# Prediction: double the charge on B

A Mn²⁺ ion sits at $(x,y)$ near two point charges: A, fixed at $-1$, and B, with charge $Q$. If its [Ar] core is kept frozen in the free ion's orbitals, the computed energy comes out too high. The dipole term of this error is $\tfrac12\Delta\alpha F^2$, where $F$ is the electric field at the ion and $\Delta\alpha$ is the polarizability lost by freezing the core. By this term, the best $Q$ leaves the smallest field.

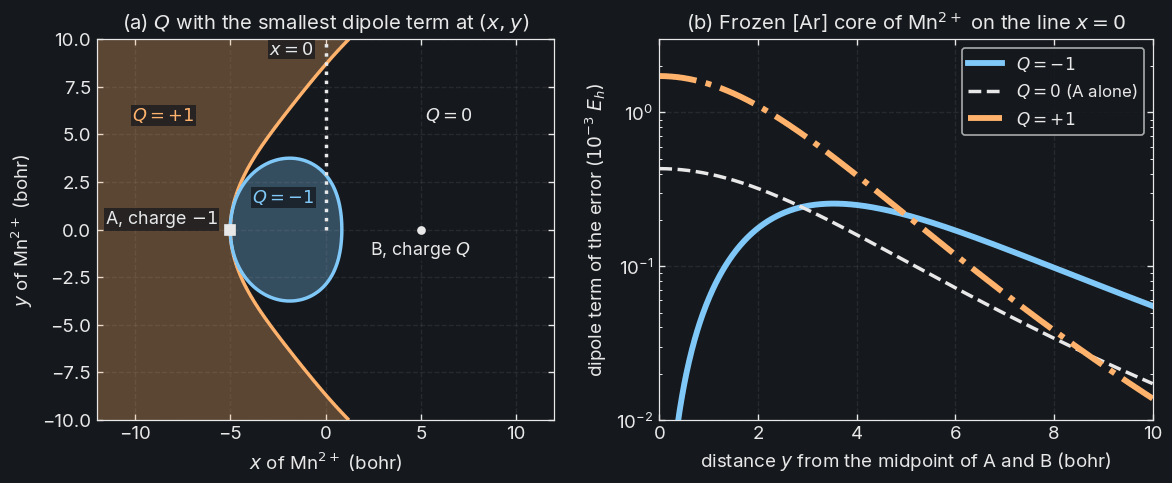

Follow the dotted line in (a) upwards from the midpoint. It passes through three territories, and each border is a crossing with the white dashed curve in (b). Every choice of $Q$ wins somewhere.

Now let B carry $-2$, $0$ or $+2$ instead. What happens to the three territories?

## An argument with two arrows

On the dotted line the ion is equally far from A and B. Draw A's field as an arrow of length 1; B's new field is then an arrow of length 2. Their sum can never be shorter than 1, and it equals 1 only if the arrows are exactly opposed. So neither $-2$ nor $+2$ can beat an uncharged B anywhere on this line.

The same reasoning covers the whole map. B can reduce the total field only if its own field is less than twice A's. With a doubled charge, this requires the ion to be closer to A than to B.

## The predicted figure

**Panel (a).** Both coloured territories retreat to the left of the dotted line. The blue lens, whose right-hand tip now lies just beyond the line, will only touch it, at the midpoint. Each option still wins somewhere:

- $Q=-2$ between A and the midpoint, where the two fields oppose each other
- $Q=+2$ behind A, where they also oppose
- $Q=0$ everywhere on the right

**Panel (b).** The white curve stays as it is, and becomes the lowest all the way along.

- **Blue** loses its plunge at the left edge. The fields there no longer cancel but leave $2-1=1$ unit, so the curve starts exactly where the white one does, then rises above it.
- **Orange** starts at $(1+2)^2=9$ times the white value, beyond the top of the present axis. Far out it sinks towards the white curve without crossing it, since charges of $-1$ and $+2$ look from afar like a single $+1$.

One landmark keeps its place. Read off the distance at which blue and orange cross, and compare it with half the separation of A and B. There the two fields are perpendicular, so the sign of $Q$ makes no difference, whatever its size. Only the height changes: $F^2$ goes from $1+1$ to $1+4$ units, lifting the crossing by a factor of 2.5.

A more accurate $\Delta\alpha$ would rescale all curves alike and move no border. The dipole term is not the whole error, though: the field's variation across the ion also distorts the core, even where the field vanishes, and strongly near either charge.